> **Annotated result.** An array of $k$ identical vias carries a fixed total current $I$, shared equally among the vias still intact. Each via fails at a memoryless rate proportional to $j^n$, where $j$ is its present current density. If $\tau_1$ is the mean life of one via carrying all of $I$, the mean time to loss of the whole array is
> $$\langle T\rangle=\tau_1\sum_{m=1}^{k}m^{\,n-1},\qquad\text{and for } n=2,\quad \langle T\rangle=\frac{k(k+1)}{2}\,\tau_1 .$$

### Beside “shared equally”

Take an array of tungsten plugs that feeds an aluminium strap. In the model, one via is a plug together with its contact to the strap, and its failure is the permanent loss of that path. The vias have equal resistance and lie in parallel between two equipotential conductors. The source holds $I$ fixed whatever the number of intact vias, and the current redistributes at once after a loss.

With $m$ vias intact, each therefore carries $I/m$. If $A$ is the current-carrying area of one via, the density in each is

$$j_m=\frac{I}{mA}=\frac{j_1}{m},\qquad j_1=\frac{I}{A}.$$

The index on $j$ counts survivors. Thus $j_1$ is the density in the last via, and $j_k$ is the density in each via at the start.

### Beside “memoryless rate proportional to $j^n$”

The rate $\lambda$ is a conditional probability per unit time: a via intact at time $t$ fails before $t+dt$ with probability $\lambda\,dt$. Memoryless means that $\lambda$ depends on the present current density and not on age or earlier current. Write $\lambda=Cj^n$ with the same $C$ at every stage, which includes the premise that the temperature stays the same as vias are lost. Then

$$\lambda_m=C\left(\frac{j_1}{m}\right)^n=\frac{\lambda_1}{m^n}.$$

For one via carrying all of $I$, the survival probability obeys $dS/dt=-\lambda_1S$ with $S(0)=1$, so $S=e^{-\lambda_1t}$. The mean of a non-negative life is the integral of its survival probability, hence

$$\tau_1=\int_0^\infty e^{-\lambda_1t}\,dt=\frac1{\lambda_1}.$$

The exponent $n$ may be any real number, since $m$ is at least 1 in every stage that carries current.

### Beside the sum: first derivation, by stages

Divide the life of the array into stages labelled by the number $m$ of intact vias. The stages run from $m=k$ down to $m=1$.

**Length of one stage.** While $m$ vias are intact, each has rate $\lambda_m$, and they fail independently. The probability that all of them last a further time $s$ is

$$\left(e^{-\lambda_ms}\right)^m=e^{-m\lambda_ms}.$$

The wait for the next loss is thus exponential with total rate $m\lambda_m$. Its mean is

$$\langle s_m\rangle=\int_0^\infty e^{-m\lambda_ms}\,ds=\frac1{m\lambda_m}=\frac{m^n}{m\lambda_1}=m^{\,n-1}\tau_1 .$$

Here lies the step from $n$ to $n-1$. Sharing divides the failure rate of each via by $m^n$, while competition among $m$ vias to fail first divides the wait by $m$.

**Passage to the next stage.** Two independent continuous failure times coincide with probability zero, so a loss takes the array from $m$ to $m-1$. The survivors now carry $I/(m-1)$. Because their rate has no memory, each survivor fails at rate $\lambda_{m-1}$ until the next loss, however long the earlier stages lasted.

Let $M_m$ be the mean time to total loss, counted from a moment when $m$ vias are intact. Then

$$M_m=m^{\,n-1}\tau_1+M_{m-1},\qquad M_0=0.$$

Repeated substitution from $m=k$ down to $m=1$ gives

$$\langle T\rangle=M_k=\tau_1\sum_{m=1}^{k}m^{\,n-1}.$$

### Beside the same sum: second derivation, by accumulated exposure

This route gives every via a random endurance at the start and follows one common clock, without a restart after each loss.

**The clock.** Let $N$ be the number of intact vias. Define a dimensionless exposure $a$ by

$$\frac{da}{dt}=\frac{\lambda_1}{N^n},\qquad a(0)=0.$$

All intact vias carry the same current at every moment, so they share the same $a$. Give via $i$ a threshold $E_i$, and let it fail when $a$ reaches $E_i$. The thresholds are independent, with $P(E_i>a)=e^{-a}$.

**Why this is the same physical model.** If a via is intact at exposure $a$, its probability of failing in the next $da$ is

$$\frac{e^{-a}-e^{-(a+da)}}{e^{-a}}=da=\frac{\lambda_1}{N^n}\,dt$$

to first order. This is the rate prescribed for a via that carries $I/N$. Independence of the thresholds makes the failures of the intact vias independent at a given exposure.

**Time as an integral over exposure.** Invert the clock to obtain $dt=\tau_1N^n\,da$. The array is lost when $a$ reaches the largest threshold, so

$$T=\tau_1\int_0^{E_{\max}}N(a)^n\,da .$$

At exposure $a$, each via is intact with probability $e^{-a}$, independently of the others. Hence $N(a)$ is binomial:

$$P(N=m)=\binom km e^{-ma}\left(1-e^{-a}\right)^{k-m}.$$

The integrand is non-negative, so Tonelli's theorem allows the mean to be taken inside the integral. The state $N=0$ lies beyond the upper limit and contributes nothing:

$$\langle T\rangle=\tau_1\sum_{m=1}^{k}m^n\binom km\int_0^\infty e^{-ma}\left(1-e^{-a}\right)^{k-m}da .$$

**The integral.** Put $u=e^{-a}$, so that $da=-du/u$. The integral becomes a beta function:

$$\int_0^1u^{m-1}(1-u)^{k-m}\,du=\frac{(m-1)!\,(k-m)!}{k!}.$$

Multiplication by the binomial coefficient gives

$$\frac{k!}{m!\,(k-m)!}\,\frac{(m-1)!\,(k-m)!}{k!}=\frac1m .$$

The mean exposure spent with $m$ intact vias is therefore $1/m$. The weight $m^n$ converts exposure to time, and

$$\langle T\rangle=\tau_1\sum_{m=1}^{k}m^n\,\frac1m=\tau_1\sum_{m=1}^{k}m^{\,n-1}.$$

### Beside both derivations: what each route assumes

Both routes assume a fixed total current, equal and immediate sharing, permanent losses, and a constant $C$. They differ in how they use chance.

**The route by stages** assumes that the next loss comes at total rate $m\lambda_m$, whatever the history. Independent memoryless vias satisfy this premise. The route needs the loss of memory at each passage, because the survivors must start the next stage with no trace of the last one. It does not need to know which via is lost.

**The route by exposure** assumes that damage adds up on a common clock and that the thresholds are independent and identically distributed. Independence supplies the binomial law. The exponential form enters through the intact fraction $e^{-a}$. Another threshold law can replace that fraction without changing the expression for $T$, whereas the restart in the first route would no longer hold.

### Beside “$k(k+1)/2$”: what the gain is measured against

The reference life $\tau_1$ belongs to one via carrying all of $I$. Two other times are easily confused with it:

- A via held permanently at the initial share $I/k$ has mean life $1/\lambda_k=k^n\tau_1$.
- The first loss in the array comes after a mean time $k^{n-1}\tau_1$.

For $n=2$, the mean life of the array divided by that of a via held at its initial share is

$$\frac{k(k+1)/2}{k^2}=\frac{k+1}{2k}.$$

This ratio is below 1 for every $k>1$. The array gains over a lone via at full current, yet its mean life falls short of that of a single via held at $I/k$.

Other exponents follow from the same sum. For $n=1$ the gain is $k$. For $n=0$ it is $1+1/2+\dots+1/k$, the result for failures that do not respond to current. For $n=3$ it is $k(k+1)(2k+1)/6$.

### Beside “fixed current”: the cost of redistribution

Suppose instead that each via stays at $I/k$ after its neighbours fail. Every stage then has the individual rate $\lambda_k$, and the mean time to loss of all vias is

$$\langle T\rangle_{\text{no transfer}}=\sum_{m=1}^{k}\frac1{m\lambda_k}=\tau_1k^n\sum_{m=1}^{k}\frac1m .$$

The shared-current result has $m^n$ inside the sum where this one has $k^n$. For $n>0$ and $k>1$ it is therefore smaller. The difference is the life lost because each failure raises the current in the survivors.

### Beside “identical vias”: added area or divided area

In the annotated result, each added via brings another area $A$. Now keep the total area equal to $A$ and divide it into $k$ equal vias, with $C$ assumed independent of via size. With $m$ intact, the density is $kj_1/m$, and the individual rate is $\lambda_1(k/m)^n$. The mean time to total loss becomes

$$\langle T\rangle_{\text{divided}}=\frac{\tau_1}{k^n}\sum_{m=1}^{k}m^{\,n-1}.$$

For $n=2$ this is $(k+1)\tau_1/(2k)$, which is less than $\tau_1$ when $k>1$. Under these premises, division without added area shortens the mean life. The gain $k(k+1)/2$ needs the added area.

### Beside “loss of the whole array”: an earlier end of life

A circuit may need at least $r$ intact vias, for instance to keep the array resistance below a limit. Its life then ends when the count falls from $r$ to $r-1$, and the sum stops at $m=r$:

$$\langle T_r\rangle=\tau_1\sum_{m=r}^{k}m^{\,n-1},\qquad \langle T_r\rangle_{n=2}=\frac{k(k+1)-r(r-1)}2\,\tau_1 .$$

Setting $r=1$ restores total loss.

### Beside “mean”: scatter and early loss

In the memoryless model, the length of a stage has the same distribution for every earlier history, so the stage lengths are independent. The variance of an exponential wait is the square of its mean. Therefore

$$\operatorname{Var}T=\tau_1^2\sum_{m=1}^{k}m^{2n-2}.$$

The mean does not by itself give the probability of an early loss. For that, write the stage rates as $r_m=m\lambda_m=m^{1-n}/\tau_1$. The joint density of the stage lengths is the product of the factors $r_me^{-r_ms_m}$, which cannot exceed $\prod r_m$. The region with all $s_m\ge0$ and $\sum s_m\le t$ has volume $t^k/k!$. Since $\prod_{m=1}^{k}m^{1-n}=(k!)^{1-n}$,

$$P(T\le t)\le\frac{t^k}{k!}\prod_{m=1}^{k}r_m=\frac{1}{(k!)^n}\left(\frac t{\tau_1}\right)^k .$$

As $t\to0$, the exponential factors tend to 1 throughout the region, so the bound becomes the leading term of the probability.

### Beside “memoryless”: what changes when vias wear out

Keep the exposure clock, but let the thresholds have a general survival function $S(a)$ with mean 1. One via at full current still has mean life $\tau_1$. The number of intact vias is binomial with probability $S$, so for $n=2$

$$\langle N^2\rangle=kS(1-S)+k^2S^2=kS+k(k-1)S^2 .$$

Integration over exposure, with $\int_0^\infty S\,da=1$, gives

$$\frac{\langle T\rangle}{\tau_1}=k+k(k-1)J,\qquad J=\int_0^\infty S(a)^2\,da .$$

For exponential thresholds $J=1/2$, and the gain is $k(k+1)/2$ again. For Weibull thresholds of shape $b$,

$$S(a)=\exp\left\{-\left[\Gamma(1+1/b)\,a\right]^b\right\}.$$

Squaring $S$ has the same effect as replacing $a$ by $2^{1/b}a$, so $J=2^{-1/b}$. As $b\to\infty$ the thresholds become equal, $J\to1$, and the gain tends to $k^2$. The factor $k(k+1)/2$ thus depends on the memoryless premise as well as on the current exponent.

### Beside the symbols: a four-plug array

Consider a model array of 4 round plugs, each 200 nm in diameter, carrying a total of 0.4 mA into an aluminium strap. The current-carrying area is that of the plug, $A=\pi d^2/4$. Assume $n=$ 2 and a mean via life of 10⁸ s at a reference density $j_{\text{ref}}$ of 10⁶ A/cm². These assumed parameters define the model and are not measured properties of tungsten or aluminium.

One plug carrying the full current would have $j_1=$ 1.27 × 10⁶ A/cm². With $\tau_{\text{ref}}$ for the assumed reference life, the power law gives

$$\tau_1=\tau_{\text{ref}}\left(\frac{j_{\text{ref}}}{j_1}\right)^n,$$

or 6.17 × 10⁷ s. The results for the array are:

| Quantity | Value |
|---|---|
| Gain over one via at full current | 10 |
| Mean time to total loss | 6.17 × 10⁸ s |
| Standard deviation of that time | 3.38 × 10⁸ s |
| Mean time if no current were transferred | 2.06 × 10⁹ s |

For a service time of 10⁷ s, the probability of total loss is at most 1.20 × 10⁻⁶. One via at full current fails within the same time with probability $1-e^{-t/\tau_1}=$ 0.150.

The plot below shows the probability of loss against service time for the four-plug array and for one via at full current, with $n=2$ and $\tau_1$ held at 6.17 × 10⁷ s. At early times the bound nearly coincides with the full result for the array, and later it rises well above it. The array is far less likely than the single via to be lost early, but this advantage shrinks as the service time grows.

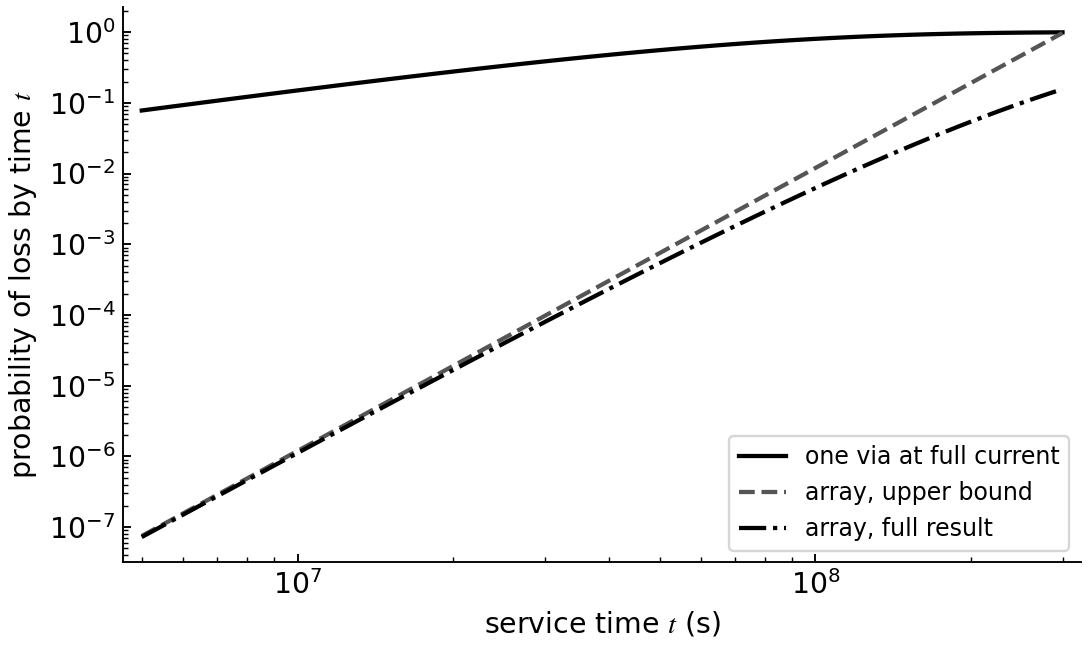

If the thresholds instead follow a Weibull law with an assumed shape $b=$ 2, at the same $\tau_1$, the gain in mean life becomes 12.5.